# Frequency moments of the Hubbard spectral function in a fully spin-polarised channel

## Problem

A model two-dimensional channel has one orbital per square cell. All its electrons have spin ↑. The following parameters are assumed:

| Quantity | Symbol | Value |
|---|---|---|
| Sheet density of ↑ electrons | $n_s$ | 1.2 × 10¹⁴ cm⁻² |
| Cell side | $a$ | 0.5 nm |
| On-site repulsion | $U$ | 1.2 eV |
| Band energy of the probed state, from the reference $\mu$ | $x=\varepsilon_k-\mu$ | 0.25 eV |

The Hamiltonian on $N_s$ sites with periodic boundaries is

$$H=\sum_{k\sigma}(\varepsilon_k-\mu)\,c^\dagger_{k\sigma}c_{k\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow}.$$

The electrons occupy a set of ↑ Bloch states, described by one Slater determinant. For each spin of the probed electron, find:

1. the moments $M_0$, $M_1$ and $M_2$ of the spectral function;
2. the self-energy at high frequency, with its $1/\omega$ term evaluated at $\omega=$ 20 eV;
3. the integrated weight $\int|\mathrm{Im}\,S|\,d\omega/\pi$.

Which spin behaves as a free electron?

**Conventions.** The frequency $\omega$ is an energy counted from $\mu$. The spectral function $A(\omega)$ covers both removal and addition of an electron. The retarded Green function is $G(\omega+i0^+)$, with

$$G(z)=\int\frac{A(\omega)}{z-\omega}\,d\omega=\frac{1}{z-x-S(z)},\qquad M_n=\int\omega^nA(\omega)\,d\omega .$$

## Solution

### Step 1: Turn moments into commutators

The determinant contains no ↓ electron, so the repulsion gives zero when it acts on it. The determinant is therefore an eigenstate of $H$. Let $p_a$ be the probability of eigenstate $a$: one for this determinant and zero for the others. Then

$$A(\omega)=\sum_{ab}(p_a+p_b)\,|\langle a|c_{k\sigma}|b\rangle|^2\,\delta(\omega-E_b+E_a).$$

Because $\langle a|[c_{k\sigma},H]|b\rangle=(E_b-E_a)\langle a|c_{k\sigma}|b\rangle$, each commutator with $H$ supplies one factor of $\omega$. With $D=[c_{k\sigma},H]$,

$$M_0=\langle\{c_{k\sigma},c^\dagger_{k\sigma}\}\rangle=1,\qquad M_1=\langle\{D,c^\dagger_{k\sigma}\}\rangle,\qquad M_2=\langle\{D,D^\dagger\}\rangle .$$

### Step 2: Evaluate the commutators

Write $\bar\sigma$ for the spin opposite to $\sigma$. On one site, $[c_{i\sigma},n_{i\sigma}]=c_{i\sigma}$, which gives

$$D=x\,c_{k\sigma}+U\,b_k,\qquad b_k=\frac{1}{\sqrt{N_s}}\sum_i e^{-ik\cdot r_i}\,n_{i\bar\sigma}c_{i\sigma}.$$

The operators $n_{i\bar\sigma}$ commute with $c_{j\sigma}$, and $\{c_{i\sigma},c^\dagger_{j\sigma}\}=\delta_{ij}$. Since $n_{i\bar\sigma}^2=n_{i\bar\sigma}$,

$$\{b_k,c^\dagger_{k\sigma}\}=\{b_k,b_k^\dagger\}=\frac{1}{N_s}\sum_i n_{i\bar\sigma}.$$

The average of the right-hand side is $m$, the number of opposite-spin electrons per site. Hence

$$M_1=x+Um,\qquad M_2=x^2+2xUm+U^2m .$$

The variance of the spectrum is

$$M_2-M_1^2=U^2m(1-m).$$

### Step 3: Obtain the self-energy

For large $|z|$, $G=1/z+M_1/z^2+M_2/z^3+\dots$. Inverting this series gives

$$\frac1G=z-M_1-\frac{M_2-M_1^2}{z}+O(z^{-2}),$$

and $S=z-x-1/G$ becomes

$$S(z)=Um+\frac{U^2m(1-m)}{z}+O(z^{-2}).$$

The integrated weight follows from the poles of $S$. On the finite lattice, $G$ is a finite sum of poles on the real axis with positive residues. Its imaginary part is therefore negative in the upper half-plane, so its zeros $\zeta_j$ are real. Between its poles, $G$ has negative slope on the real axis. Each zero thus gives $S$ a simple pole with residue $r_j=-1/G'(\zeta_j)>0$:

$$S(z)=Um+\sum_j\frac{r_j}{z-\zeta_j}.$$

Just above the real axis, $\mathrm{Im}\,S=-\pi\sum_jr_j\,\delta(\omega-\zeta_j)$. Comparing the $1/z$ terms gives the sum rule

$$\frac1\pi\int|\mathrm{Im}\,S(\omega)|\,d\omega=\sum_jr_j=U^2m(1-m).$$

### Step 4: Insert the ↑ filling

The number of ↑ electrons per site is

$$n=n_sa^2=(\text{1.2 × 10¹⁴ cm}^{-2})\,(\text{5.00 × 10⁻⁸ cm})^2=\text{0.300}.$$

**Probing spin ↑.** The opposite spin is absent, so $m=0$. Then $M_1=x=$ 0.25 eV and $M_2=x^2=$ 0.0625 eV². The integrated weight is zero. Since every $r_j$ would have to be positive, $S$ has no poles, and $S=0$ at every frequency. The spectrum is a single line at $\omega=x$: this is the free limit.

**Probing spin ↓.** The opposite spin is now ↑, so $m=n$. The static shift is

$$Un=(\text{1.2 eV})(\text{0.300})=\text{0.360 eV}.$$

The first two moments are

$$M_1=\text{0.25 eV}+\text{0.360 eV}=\text{0.610 eV},$$

$$M_2=x^2+2xUn+U^2n=\text{0.6745 eV}^2.$$

The integrated weight is

$$U^2n(1-n)=(\text{1.2 eV})^2(\text{0.300})(\text{0.700})=\text{0.302 eV}^2.$$

Its square root, 0.550 eV, is the standard deviation of the ↓ spectrum. At $\omega=$ 20 eV, the $1/\omega$ term of the self-energy is

$$\frac{\text{0.302 eV}^2}{\text{20 eV}}=\text{15.1 meV}.$$

### Step 5: Check with a flat band

Set the hopping to zero, so that every $k$ has the same $x$. The site occupations then commute with $H$, and

$$[b_k,H]=(x+U)b_k,\qquad [c_{k\sigma}-b_k,H]=x(c_{k\sigma}-b_k).$$

The anticommutators of Step 2 give these two parts the weights $m$ and $1-m$, with no cross term. Therefore

$$G(z)=\frac{1-m}{z-x}+\frac{m}{z-x-U},\qquad S(z)=Um+\frac{U^2m(1-m)}{z-x-U(1-m)}.$$

The single pole of $S$ carries the whole weight $U^2m(1-m)$, in agreement with Step 3. For the ↓ electron with the assumed parameters, the lines lie at 0.25 eV and 1.45 eV, with weights 0.700 and 0.300. Their mean and mean square reproduce the $M_1$ and $M_2$ of Step 4.

## Answer

| Quantity | Probe ↑ ($m=0$) | Probe ↓ ($m=n$) |
|---|---|---|
| $M_0$ | 1 | 1 |
| $M_1$ (eV) | 0.25 | 0.610 |
| $M_2$ (eV²) | 0.06250 | 0.6745 |
| High-frequency limit of $S$ (eV) | 0 | 0.360 |
| $\int\lvert\mathrm{Im}\,S\rvert\,d\omega/\pi$ (eV²) | 0 | 0.302 |

The ↑ electron is free at any filling of the polarised band. The ↓ electron meets sites that are either empty or occupied by an ↑ electron, and the variance of that occupation, $n(1-n)$, sets its self-energy weight. At $n=1$ this weight vanishes too, and the ↓ self-energy reduces to the constant $U$.

How does the self-energy weight of each spin change as the ↑ band fills? The plot shows $\int|\mathrm{Im}\,S|\,d\omega/\pi$ against $n$ at fixed $U=$ 1.2 eV, with a vertical line at the channel's filling, $n=$ 0.300. The ↑ weight stays at zero throughout, while the ↓ weight rises to 0.360 eV² at $n=1/2$ and falls back to zero at $n=1$.

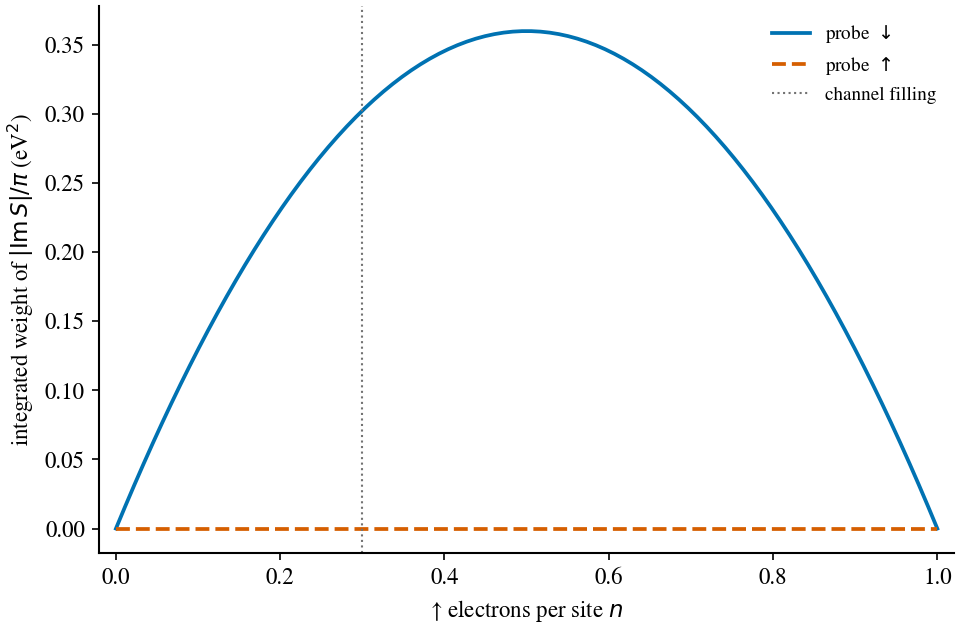

